The Kirkwood–Müller formula for the dispersion energy of a pair

Two neutral, spherical particles A and B a distance d apart attract each other with the energy W = −C₆/d⁶. We first obtain C₆ as a sum over the excited states of both particles. Two approximations then reduce that sum to two static properties of each particle, its polarizability α and its diamagnetic susceptibility χ. At each line marked "Predict", write down your answer before reading on.

1. Conventions and premises

We use Gaussian units, in which two charges q and q′ a distance r apart have the energy qq′/r. The electron has charge −e and mass m, and c is the speed of light. Both α and χ refer to one particle. They are defined by the shifts of its ground-state energy in a weak, uniform, static electric field F and in a weak, uniform, static magnetic field B₀:

ΔE = −½ αF²,   ΔE = −½ χB₀².   (1)

With these definitions α and χ both have the dimension of a volume, and a diamagnetic particle has χ < 0.

There are four premises.

P1. Each particle has N electrons and a fixed positive charge Ne, distributed spherically about a centre that serves as the origin of its electron positions r_i. Its Hamiltonian is nonrelativistic and independent of spin, H = Σ_i p_i²/2m + U, where U is a function of the electron positions.

P2. U is unchanged when all the electrons are rotated together about the centre, and the ground state |0⟩ is nondegenerate, spin included. For a molecule, or for an atom within a solid, this premise defines a spherical model particle.

P3. The distance d is large compared with the sizes of the particles. Overlap and electron exchange between them are left out, and their coupling is treated by second-order perturbation theory at the leading power of 1/d.

P4. The coupling is the instantaneous Coulomb interaction. This is the meaning of "non-retarded": d is taken to be small compared with ħc/E for the excitation energies E that carry the sums below.

Angle brackets ⟨…⟩ denote a ground-state average. The excited states |n⟩ lie at energies E_n > 0 above the ground state, and a sum over n runs over all of them, including an integral over any continuum. We define

R = Σ_i r_i,   M_n = |⟨n|X|0⟩|² + |⟨n|Y|0⟩|² + |⟨n|Z|0⟩|²,

where X, Y and Z are the components of the vector R. The dipole operator of the particle is −eR.

Predict: what does P2 imply for the angular momentum of the ground state, for ⟨R⟩, and for the share of M_n that belongs to each direction?

A rotation of the positions, or of the spins, commutes with H and therefore carries a nondegenerate state into itself. The ground state thus has zero orbital angular momentum and zero spin. The vector ⟨R⟩ must be unchanged by every rotation, so it is zero. Next, sum the products ⟨0|R_β|n⟩⟨n|R_γ|0⟩ over the states of one energy level, with β and γ standing for x, y or z. A rotation mixes the states of that level among themselves, so the sum is a tensor unchanged by rotations, which is a multiple of the unit tensor δ_βγ. Its trace fixes the multiple:

Σ_level ⟨0|R_β|n⟩⟨n|R_γ|0⟩ = (1/3) δ_βγ Σ_level M_n.   (2)

Each direction takes one third, and products of different directions drop out.

2. The coupling between the particles

Put the z axis along the line from the centre of A to the centre of B. Take a charge q of A at position s from the centre of A, and a charge q′ of B at position t from the centre of B. With u = t − s, the distance between the two charges is ρ = √[u_x² + u_y² + (d + u_z)²]. By P3 we may expand in u/d:

1/ρ = 1/d − u_z/d² + (3u_z² − u²)/(2d³) + …   (3)

By P4 the coupling is the sum of qq′/ρ over all such pairs of charges.

Predict: which terms of (3) survive that sum?

A term that does not contain t is multiplied by the total charge of B, which is zero. A term that does not contain s is multiplied by the total charge of A, also zero. This removes the first two terms of (3), and it removes from the third term everything but the products of s with t. Since u² contains −2s·t and u_z² contains −2s_z t_z, what remains is

(s·t − 3s_z t_z)/d³ = (s_x t_x + s_y t_y − 2s_z t_z)/d³.

The sum of qs over A is its dipole −eR_A, and the sum of q′t over B is −eR_B. The leading coupling is therefore

V = (e²/d³)(X_A X_B + Y_A Y_B − 2Z_A Z_B).   (4)

The terms left out of (3) fall off as 1/d⁴ or faster.

3. The second-order energy

Predict: at which order does the energy first change, and with what sign?

Averaged over its ground state, each particle is a neutral spherical distribution of charge. By the shell theorem it has no potential outside itself. The first-order energy therefore vanishes, for the higher terms of (3) as well as for V. For the same reason the coupling has no matrix element from the joint ground state to a state in which one partner stays unexcited.

The first change comes at second order, from states in which both partners are excited. Label the states of A by n and those of B by k, and mark the energies and strengths of B with a prime. Then

W = − Σ_n Σ_k |⟨n k|V|0 0⟩|²/(E_n + E′_k).   (5)

No numerator is negative and every denominator is positive, so the energy is lowered. Since V goes as 1/d³, W goes as 1/d⁶.

Predict: what numerical factor appears when (4) is inserted into (5) and the directions are summed?

Squaring the matrix element of (4) gives nine products. The six that mix different directions vanish by (2). The other three carry the coefficients 1, 1 and (−2)² = 4, and each receives a factor 1/3 from A and a factor 1/3 from B. The factor is (1 + 1 + 4)/9 = 2/3, and

W = −C₆/d⁶,   C₆ = (2/3) e⁴ Σ_n Σ_k M_n M′_k/(E_n + E′_k).   (6)

Equation (6) follows from P1 to P4 with no further approximation. Its denominator ties the two spectra together, so it is not a product of a sum for A and a sum for B. To deal with it we need the sums that belong to a single particle.

4. Three sums for one particle

Define the oscillator strengths f_n, which are pure numbers, and their moments S(p):

f_n = (2m/3ħ²) E_n M_n,   S(p) = Σ_n f_n (E_n)^p.   (7)

Predict: one of the moments is fixed by the polarizability. Which one?

A field F along z adds eFZ to the Hamiltonian. The first-order shift vanishes because ⟨Z⟩ = 0. The second-order shift is −e²F² Σ_n |⟨n|Z|0⟩|²/E_n. Using (2) and comparing with (1), we find

α = (2e²/3) Σ_n M_n/E_n = (e²ħ²/m) S(−2).   (8)

Predict: for which p can the sum be done with no knowledge of the excitation energies, by completeness alone?

For p = −1 the energies cancel, leaving the sum of the M_n. The ground state may be added to this sum, because ⟨R⟩ = 0 makes its term zero. The completeness of the states then gives Σ_n M_n = ⟨R²⟩, so

S(−1) = (2m/3ħ²) ⟨R²⟩.   (9)

In atomic units, where ħ = m = e = 1, this reads S(−1) = (2/3)⟨R²⟩.

The third sum is the Thomas–Reiche–Kuhn rule. It holds for a Hamiltonian of the form in P1, whose potential commutes with the positions:

S(0) = N.   (10)

5. First approximation: one mean energy for each particle

Equation (8) divides the polarizability among the excited states. Call the fraction that belongs to state n its weight:

w_n = (2e²/3α) M_n/E_n = f_n/[E_n² S(−2)].   (11)

No weight is negative, and the weights add up to 1. Solving (11) gives M_n = 3αw_n E_n/(2e²). Insert this into (6) for both particles. The charge cancels, and the numerical factor becomes (2/3)(3/2)² = 3/2:

C₆ = (3/2) α_A α_B Σ_n Σ_k w_n w′_k g(E_n, E′_k),   (12)

where g(E, E′) = EE′/(E + E′) = 1/(1/E + 1/E′).

The double sum is now an average of g over the two sets of weights. We approximate the average of g by the value of g at the average energies. By (11), (7), (8) and (9), the average energy of one particle is

Ē = Σ_n w_n E_n = S(−1)/S(−2) = 2e²⟨R²⟩/(3α).   (13)

The result has the form of London's formula, and we call it C_L:

C_L = (3/2) α_A α_B Ē_A Ē_B/(Ē_A + Ē_B).   (14)

Predict: is C_L too large or too small, or can it be either?

Write a = Ē_A and b = Ē_B. Multiplying out both sides confirms the identity

(b²E + a²E′)(E + E′) − (bE − aE′)² = (a + b)² EE′.

Divide it by (a + b)²(E + E′):

g(E, E′) = (b²E + a²E′)/(a + b)² − (bE − aE′)²/[(a + b)²(E + E′)].   (15)

The first term is linear in the energies, so its average follows by putting a for E and b for E′. That gives (b²a + a²b)/(a + b)² = ab/(a + b), which is g(a, b). Here lies the reason for the choice (13): with this mean, the linear part of g is averaged without error. What is left is

C₆ = C_L − (3/2) α_A α_B D,

D = Σ_n Σ_k w_n w′_k (bE_n − aE′_k)²/[(a + b)²(E_n + E′_k)].   (16)

No term of D is negative. Hence

C₆ ≤ C_L.   (17)

If each particle has all its weight at a single excitation energy, every term of D vanishes and C₆ = C_L.

Predict: can Ē be arbitrarily large for a particle with given α and N?

It cannot. By (11), (10) and (8), the average of the squared energy is

Σ_n w_n E_n² = S(0)/S(−2) = Ne²ħ²/(mα).

The square of an average cannot exceed the average of the square, because their difference is a variance. Therefore

Ē ≤ E_max,   E_max = eħ √[N/(mα)].   (18)

We shall use this ceiling to test the second approximation.

6. Second approximation: dropping the cross terms

Equation (13) has replaced the whole spectrum of a particle by α and one ground-state average, ⟨R²⟩.

Predict: is ⟨R²⟩ the same as the sum of the mean squared distances of the electrons from the centre?

Squaring R = Σ_i r_i gives terms with equal indexes and terms with different ones:

⟨R²⟩ = Q + K,   Q = Σ_i ⟨r_i²⟩,   K = Σ_(i≠j) ⟨r_i·r_j⟩.   (19)

The sum K counts each pair of electrons twice, once in each order. It is negative when two electrons lie, on average, on opposite sides of the centre. The two quantities in the question agree when K = 0.

The second approximation is to drop K. It replaces S(−1) by (2m/3ħ²)Q, which is (2/3)Σ_i⟨r_i²⟩ in atomic units, and it replaces Ē by

E* = 2e²Q/(3α).   (20)

From (13) and (19), the two energies are related by

Ē = E*(1 + K/Q).   (21)

If E* comes out above the ceiling E_max, then (18) and (21) show that K is negative and cannot be zero.

Predict: suppose that the electrons of a particle do not repel each other at all. Does K vanish then?

It need not, because the state must still be antisymmetric. Let the ground state be a single Slater determinant of orthonormal spin orbitals, and write r_φψ = ⟨φ|r|ψ⟩ for the matrix element between two occupied ones. The Slater–Condon rule for a two-electron operator gives a direct term and an exchange term:

K = Σ_(φ≠ψ) (r_φφ·r_ψψ − |r_φψ|²).

The terms with φ = ψ may be included, since the bracket is zero for them. The direct terms then add up to the square of Σ_φ r_φφ = ⟨R⟩, which is zero. This leaves

K = − Σ_φ Σ_ψ |r_φψ|² ≤ 0.   (22)

For a determinant, then, K vanishes when the position operator connects no two occupied spin orbitals, and it is negative otherwise. In both cases E* ≥ Ē.

7. The susceptibility supplies Q

It remains to express Q through a static response. Apply a magnetic field B₀ along z, described by the vector potential (B₀/2)(−y, x, 0). For an electron of charge −e, the momentum p in the kinetic energy is replaced by p plus e/c times the vector potential. Expanding the square and summing over the electrons gives the added energy

ΔH = (eB₀/2mc) L_z + (e²B₀²/8mc²) Σ_i (x_i² + y_i²),   (23)

where L_z = Σ_i (x_i p_yi − y_i p_xi) is the z component of the orbital angular momentum. The spins add a term proportional to B₀ and to the z component of the total spin. That term gives zero on our ground state, whose spin is zero.

Predict: to order B₀², both terms of (23) could shift the energy. Which of them does so here?

The term linear in B₀ has no first-order effect, since ⟨L_z⟩ = 0. It enters at second order, while the quadratic term enters at first order. Comparing their sum with (1) gives

χ = −(e²/4mc²) Σ_i ⟨x_i² + y_i²⟩ + (e²/2m²c²) Σ_n |⟨n|L_z|0⟩|²/E_n.   (24)

By P2 the ground state has zero orbital angular momentum, so L_z|0⟩ = 0 and every term of the second sum vanishes. Spherical symmetry also gives x², y² and z² equal averages, so Σ_i⟨x_i² + y_i²⟩ = (2/3)Q. We arrive at Langevin's formula,

χ = −(e²/6mc²) Q.   (25)

The quadratic term of (23) is a sum of one-electron operators. This is why χ contains Q but not K, and why the second approximation is needed before χ can stand in for S(−1).

8. The formula

Predict: eliminate Q between (20) and (25). What is E* in terms of α and χ, and what does (14) become?

Equation (25) gives Q = −6mc²χ/e². Inserted into (20), it gives

E* = −4mc² χ/α,   (26)

which is positive because χ is negative. Now write (14) as

C_L = (3/2) α_A α_B/(1/Ē_A + 1/Ē_B)

and replace each 1/Ē by 1/E* = −α/(4mc²χ). The common factor −1/(4mc²) leaves the denominator and multiplies 3/2 to give −6mc². The result is the Kirkwood–Müller formula:

C_KM = −6mc² α_A α_B/(α_A/χ_A + α_B/χ_B),   W ≈ −C_KM/d⁶.   (27)

It is written in Gaussian units, with α and χ per particle. It rests on P1 to P4 and on two approximations, the dropping of D in (16) and of K in (19). Its denominator is a negative pure number, so C_KM is positive and has the dimension of an energy times a volume squared. For two identical particles it reduces to

C_KM = −3mc² αχ = (3/4) α²E*.   (28)

Predict: the speed of light appears in (27). Does that contradict the neglect of retardation in P4?

It does not. By (25), mc²χ = −e²Q/6, so the factor mc² cancels the one hidden in each susceptibility. In terms of Q, equation (27) reads

C_KM = e² α_A α_B/(α_A/Q_A + α_B/Q_B),   (29)

and c is absent.

Predict: if K ≤ 0 for both particles, can the errors of the two approximations cancel?

They cannot. By (21), K ≤ 0 means E* ≥ Ē. The function g = 1/(1/E + 1/E′) grows with each of its arguments, so C_KM ≥ C_L. Together with (17),

C₆ ≤ C_L ≤ C_KM   when K_A ≤ 0 and K_B ≤ 0.   (30)

By (22), this condition is met when both ground states are single determinants.

9. A solvable test

Let each of two identical model particles hold N electrons that do not interact with each other, bound in the well U = Σ_i ½mω²r_i². Write ℓ² = ħ/(mω). The lowest orbital, of s type, holds two electrons, and the next three, of p type, hold six. Both N = 2 and N = 8 therefore give closed shells that satisfy P2.

Each component of R is a sum of raising and lowering operators, which change the energy by ħω and −ħω. The lowering part gives zero on the ground state, since no state lies below it. All the weight thus sits at the energy ħω, so Ē = ħω and D = 0. By (10), S(−2) = N/(ħω)² and S(−1) = N/(ħω). Equations (8), (9) and (14) then give

α = Ne²/(mω²),   ⟨R²⟩ = (3N/2) ℓ²,   C₆ = C_L = (3/4) α²ħω.

Comparing with (28) and using (21), we have C_KM/C₆ = E*/Ē = Q/⟨R²⟩. By the virial theorem, half the energy of an oscillator orbital is potential energy, so ⟨r²⟩ is (3/2)ℓ² for the s orbital and (5/2)ℓ² for a p orbital.

Predict: what is C_KM/C₆ for N = 2, and what is it for N = 8?

For N = 2, Q = 2 × (3/2)ℓ² = 3ℓ² and ⟨R²⟩ = 3ℓ². The ratio is 1, and the Kirkwood–Müller formula reproduces (6).

For N = 8, Q = 2 × (3/2)ℓ² + 6 × (5/2)ℓ² = 18ℓ², while ⟨R²⟩ = 12ℓ². The ratio is 3/2, and K = −6ℓ². Equation (22) gives the same K by another route. The s orbital is connected to each of the three p orbitals with |r_φψ|² = ℓ²/2, and each connection counts for two spins and two orders, so K = −3 × 2 × 2 × ℓ²/2 = −6ℓ². In this model the whole excess of C_KM over C₆ comes from the exchange terms that the second approximation drops.

10. Numerical illustration: CH₄ and a carbon atom of graphite

We represent the CH₄ molecule by a spherical model particle A with 10 electrons, and one carbon atom of graphite by a spherical model particle B with 6 electrons. Both are taken to obey P1 to P4. Their polarizabilities and susceptibilities are assumed round values, so the results belong to this model pair.

For A, assume a polarizability α_A = 2.5 Å³ and a molar susceptibility of -1.2 × 10⁻⁵ cm³/mol. For B, assume a polarizability α_B = 1.0 Å³. Let B be one site of a model solid with an assumed isotropic volume susceptibility of -1 × 10⁻⁶, a pure number in Gaussian units, made up of equal contributions from all the sites. The solid is assumed to have a hexagonal cell containing 4 sites. For the dimensions of the cell we take the compiled lattice constants of graphite, a_hex = 2.461 Å (Wikipedia, 300 K) and c_hex = 6.7076 Å (Lebedeva 2016, 297 K).

Predict: what must be done to the two susceptibilities before they enter (27)?

Each must be converted to a value per particle. Dividing the molar value by Avogadro's number gives

χ_A = −1.99 × 10⁻⁵ Å³.

The volume of the hexagonal cell is (√3/2) a_hex² c_hex, which is 8.80 Å³ per site. Multiplying the volume susceptibility by the volume per site gives

χ_B = −8.80 × 10⁻⁶ Å³.

Predict: A has the susceptibility of larger magnitude. Does it also have the larger energy E*?

It does not, because (26) depends on the ratio of χ to α. The ratios that enter (27) are

α_A/χ_A = −1.25 × 10⁵,   α_B/χ_B = −1.14 × 10⁵.

With mc² = 5.110 × 10⁵ eV, equation (26) gives

E*_A = 16.3 eV,   E*_B = 18.0 eV.

The ceilings (18) are 20.9 eV for A and 25.7 eV for B. Each E* lies below its ceiling, so this test does not exclude K = 0 for the assumed values.

Equation (27) now yields

C_KM = 32.1 eV Å⁶,

or 53.6 in atomic units (hartree times bohr⁶). Putting the two energies E* into (14) in place of the Ē gives the same number.

How does C_KM depend on the susceptibility assumed for A, and where must the formula fail? The plot varies that susceptibility with α_A = 2.5 Å³ and particle B held fixed: C_KM rises ever more slowly with its magnitude, and beyond a magnitude of 1.54 × 10⁻⁵ cm³/mol the energy E*_A exceeds its ceiling, so that K_A cannot be zero. Further on, C_KM even passes 43.2 eV Å⁶, the value of (14) with both energies at their ceilings, which by (17) and (18) C₆ cannot exceed.

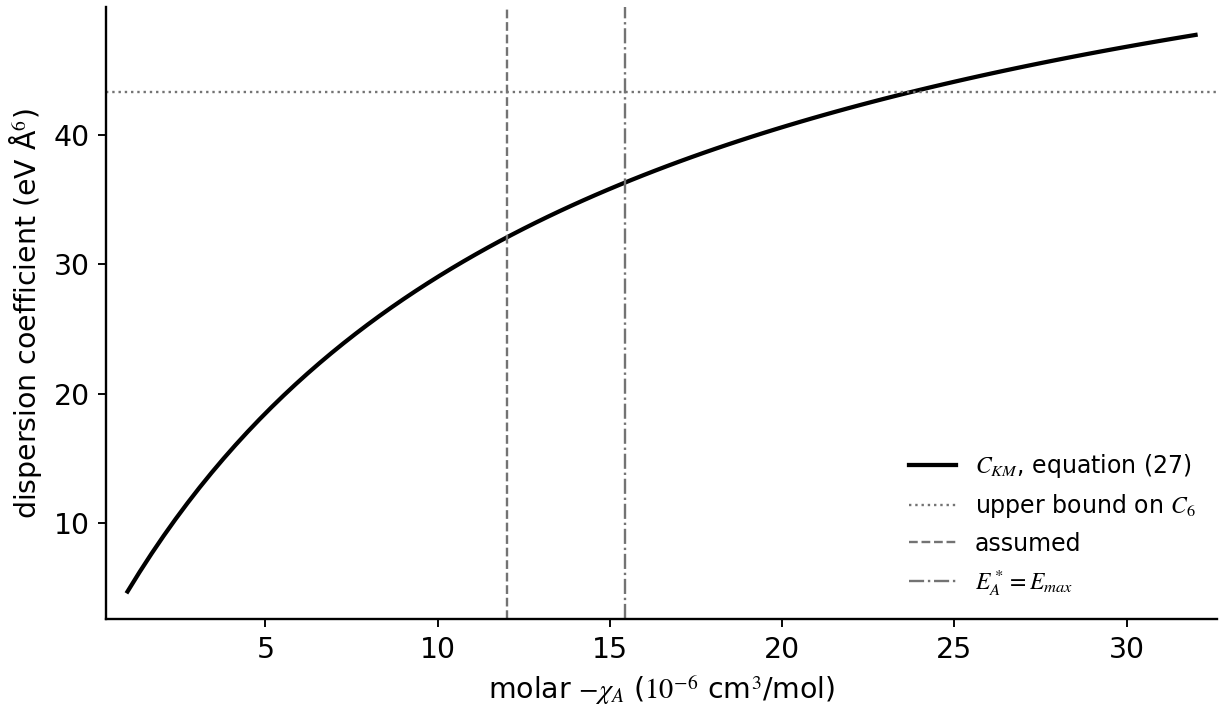

Predict: which lengths must be compared with d before we evaluate the energy at d = 8 Å?

Premise P3 calls for the sizes of the particles. Equation (25) gives Q_A = 4.24 Å² and Q_B = 1.87 Å². The root-mean-square distances of an electron from its centre, √(Q/N), are then 0.651 Å and 0.559 Å, and d is more than six times their sum. Premise P4 calls for ħc/E. With the larger of the two energies E*, this length is 110 Å, more than ten times d.

At this separation the Kirkwood–Müller energy of the model pair is

W ≈ −C_KM/d⁶ = −0.122 meV.

By (30), if K ≤ 0 for both model particles, its magnitude is an upper bound on that of their second-order dispersion energy (6).